# Elastic and equipartition approximations in gated graphene

Dear colleague,

Two approximations simplify the acoustic-phonon scattering rate. The elastic one ignores the phonon energy in the carrier's energy balance. The equipartition one replaces the phonon occupation $N$, and also $N+1$, by $k_BT/\hbar\omega$. Three electron levels and one phonon energy suffice to show in closed form what each costs.

## The scale set by your gate

I treat your sheet as a model Dirac band with fourfold degeneracy at density 10¹³ cm$^{-2}$. I assume a sound velocity $s$ of 2 × 10⁴ m/s and a band velocity $v$ of 10⁶ m/s, so the numbers below belong to this model. The Fermi wavevector is $k_F=\sqrt{\pi n}$, or 0.560 nm$^{-1}$. A carrier that stays on the Fermi ring can exchange at most $q=2k_F$, which defines

$$T_{BG}=\frac{2\hbar s k_F}{k_B}.$$

This is 171 K. The largest phonon energy divided by the Fermi energy $E_F=\hbar vk_F$ is $2s/v$, or 0.0400. I take the leading order in $s/v$, so phonons do not change the length of $\mathbf k$, but I keep $x=\hbar\omega/k_BT$ at any size.

## Three levels, one phonon energy

Level $a$ lies at the chemical potential, $b$ lies $\hbar\omega$ above it and $c$ lies $\hbar\omega$ below it. Levels $b$ and $c$ keep their Fermi occupations

$$f_b=\frac{1}{e^{x}+1},\qquad f_c=\frac{1}{e^{-x}+1},$$

and the phonons keep $N=1/(e^x-1)$. With one golden-rule constant $g$ for both transitions, and with occupations treated as independent, the Boltzmann balance is

$$\dot f_a=-g\big[Nf_a(1-f_b)-(N+1)f_b(1-f_a)+(N+1)f_a(1-f_c)-Nf_c(1-f_a)\big].$$

It is linear in $f_a$. A deviation from equilibrium therefore decays exponentially at the rate $gK$, where $K$ is the coefficient of $f_a$ in the bracket:

$$K=(N+f_b)+(N+1-f_c)=\coth\frac x2-\tanh\frac x2=\frac{2}{\sinh x}.$$

The first term is $2N+1$, the sum of absorption and emission. The second comes from the Fermi occupations of the final levels.

**Elastic approximation.** Put $b$ and $c$ at the energy of $a$ in the Fermi functions. Then $f_b=f_c$, the occupations cancel, and

$$K_{el}=2N+1=\coth\frac x2=\frac2x\left(1+\frac{x^2}{12}+\dots\right).$$

**Equipartition approximation.** Put $1/x$ for both $N$ and $N+1$. The Fermi factors cancel whatever their values, and $K_{eq}=2/x$.

Division by the full result gives the two errors:

$$\frac{K_{el}}{K}=\cosh^2\frac x2=1+\frac{x^2}{4}+\dots,\qquad \frac{K_{eq}}{K}=\frac{\sinh x}{x}=1+\frac{x^2}{6}+\dots$$

Both approximations overestimate the rate. At $x=1$, which is $q=2k_F$ at $T=T_{BG}$, the ratios are 1.27 and 1.18. For large $x$ they grow as $e^x/4$ and $e^x/(2x)$.

## The same model for thermal carriers

Now lift all three levels far above the chemical potential, so that $f_b$ and $f_c$ vanish. Then $K=2N+1$, and the equipartition error is the $x^2/12$ of the expansion above. For a parabolic band of mass $m$, a carrier with energy $k_BT$ has $\hbar k=\sqrt{2mk_BT}$. To leading order in $s$, its largest transfer $q=2k$ gives

$$x=\sqrt{\frac{8ms^2}{k_BT}},\qquad \frac{x^2}{12}=\frac23\,\frac{ms^2}{k_BT}.$$

Since the carrier energy is $k_BT$, $x$ is also the fraction of that energy exchanged. The inelasticity is thus of order $\sqrt{ms^2/k_BT}$, while the equipartition error is of order $ms^2/k_BT$. With an assumed mass of 0.1 electron masses, the same $s$ and 300 K, they are 0.265 and 0.00586.

## From three levels to the whole Fermi ring

For the degenerate sheet, scattering through an angle $\theta$ transfers $q=2k_F\sin(\theta/2)$. With $u=\sin(\theta/2)$ and $t=T/T_{BG}$, this means $x=u/t$. I assume one acoustic branch with $\omega=sq$, an unscreened deformation potential with squared matrix element proportional to $q$, and the Dirac overlap $(1+\cos\theta)/2$.

Let the field shift the ring slightly, and write the deviation as $\delta f=f(1-f)\Phi$. In a Dirac band $\Phi$ is proportional to the cosine of the direction of $\mathbf k$ and does not depend on energy. Linearising the exchange between $a$ and $b$ gives

$$gNf_a(1-f_b)(\Phi_a-\Phi_b),\qquad \frac{N(1-f_b)}{1-f_a}=N+f_b.$$

The exchange with $c$ gives $N+1-f_c$ in the same way. Adding the turns $\theta$ and $-\theta$ replaces $\Phi_b/\Phi_a$ by $\cos\theta$. At the chemical potential the shift therefore starts to decay at the rate

$$\Gamma=C\int_0^\pi \sin\frac\theta2\;\frac{1+\cos\theta}{2}\,(1-\cos\theta)\,K\,d\theta
=4C\int_0^1u^3\sqrt{1-u^2}\;K(u/t)\,du,$$

where the constant $C$ holds the coupling strength. The ring is a weighted sum of three-level models. Since $x\le T_{BG}/T$ throughout, its elastic ratio $\Gamma_{el}/\Gamma$ cannot exceed $\cosh^2(T_{BG}/2T)$, and its equipartition ratio $\Gamma_{eq}/\Gamma$ cannot exceed $(T/T_{BG})\sinh(T_{BG}/T)$.

The table compares the ring with a single three-level model at $\theta=\pi/2$, where $1-\cos\theta=1$ and $x=T_{BG}/(\sqrt2\,T)$.

| $T$ (K) | $x$ | $K$ | $K_{el}/K$ | $K_{eq}/K$ | $\Gamma_{el}/\Gamma$ | $\Gamma_{eq}/\Gamma$ |
|---|---|---|---|---|---|---|
| 300 | 0.404 | 4.82 | 1.04 | 1.03 | 1.04 | 1.03 |
| 100 | 1.21 | 1.31 | 1.41 | 1.26 | 1.40 | 1.25 |
| 20 | 6.05 | 0.00939 | 107 | 35.2 | 35.7 | 12.1 |

At 300 K the ratio $k_BT/E_F$ is 0.0701, which is the degeneracy assumed here.

## The Bloch-Grüneisen limit

For $T\gg T_{BG}$, $K\to2t/u$ on the whole ring, and the integral of $u^2\sqrt{1-u^2}$ is $\pi/16$. Hence

$$\Gamma\to\frac{\pi}{2}\,C\,\frac{T}{T_{BG}}.$$

For $T\ll T_{BG}$, substitute $u=ty$. The factor $1/\sinh y$ confines the integral to small angles, the square root tends to 1, and

$$\Gamma\to 8Ct^4\int_0^\infty\frac{y^3}{\sinh y}\,dy=\pi^4C\left(\frac{T}{T_{BG}}\right)^4.$$

The two laws cross at $T=T_{BG}/(2^{1/3}\pi)$, which is 43.3 K in this model.

The approximations miss this limit in different ways. Equipartition continues the linear law down to $T=0$. The elastic approximation has $K_{el}\to1$ and levels off at $\Gamma_{el}\to 8C/15$: it keeps spontaneous emission into levels that are in fact filled. The full $K$ removes that emission through $f_c\to1$, and absorption through $N\to0$.

The plot below shows $\Gamma/C$ for the whole ring against temperature, with the full $K$ and with each approximation, at a fixed density of 10¹³ cm$^{-2}$ and sound velocity of 2 × 10⁴ m/s. The three curves nearly coincide at 300 K. On cooling, the elastic curve levels off and the equipartition curve stays linear in $T$, while the full rate falls far below both.

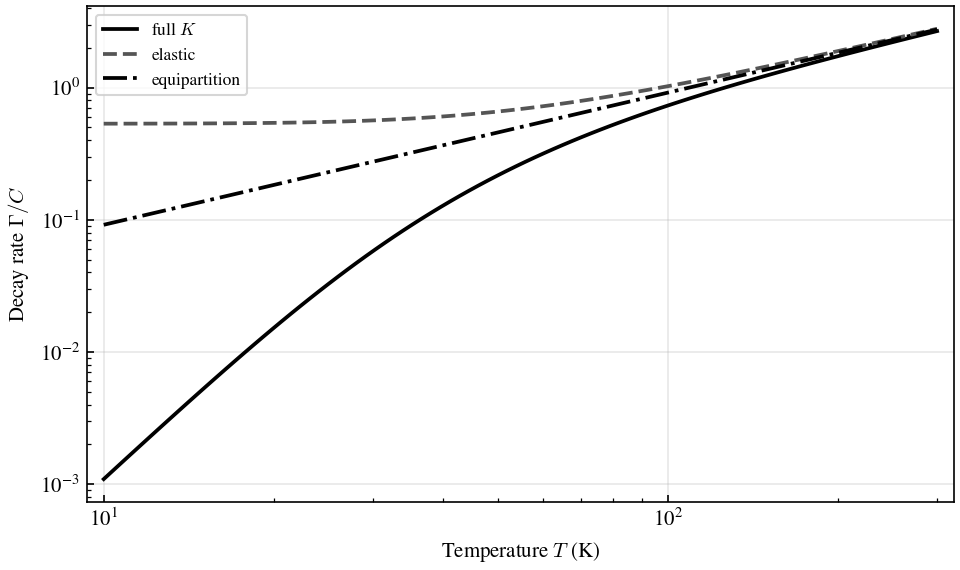

For your sheet, then, compare $T$ with $T_{BG}$, not the phonon energy with $E_F$. The ratio $2s/v$ stays fixed as you cool, while $x$ grows as $1/T$ and takes both approximations with it. Since $k_F=\sqrt{\pi n}$, raising the density by a factor of 4 doubles $T_{BG}$ and doubles the temperature at which a given error appears.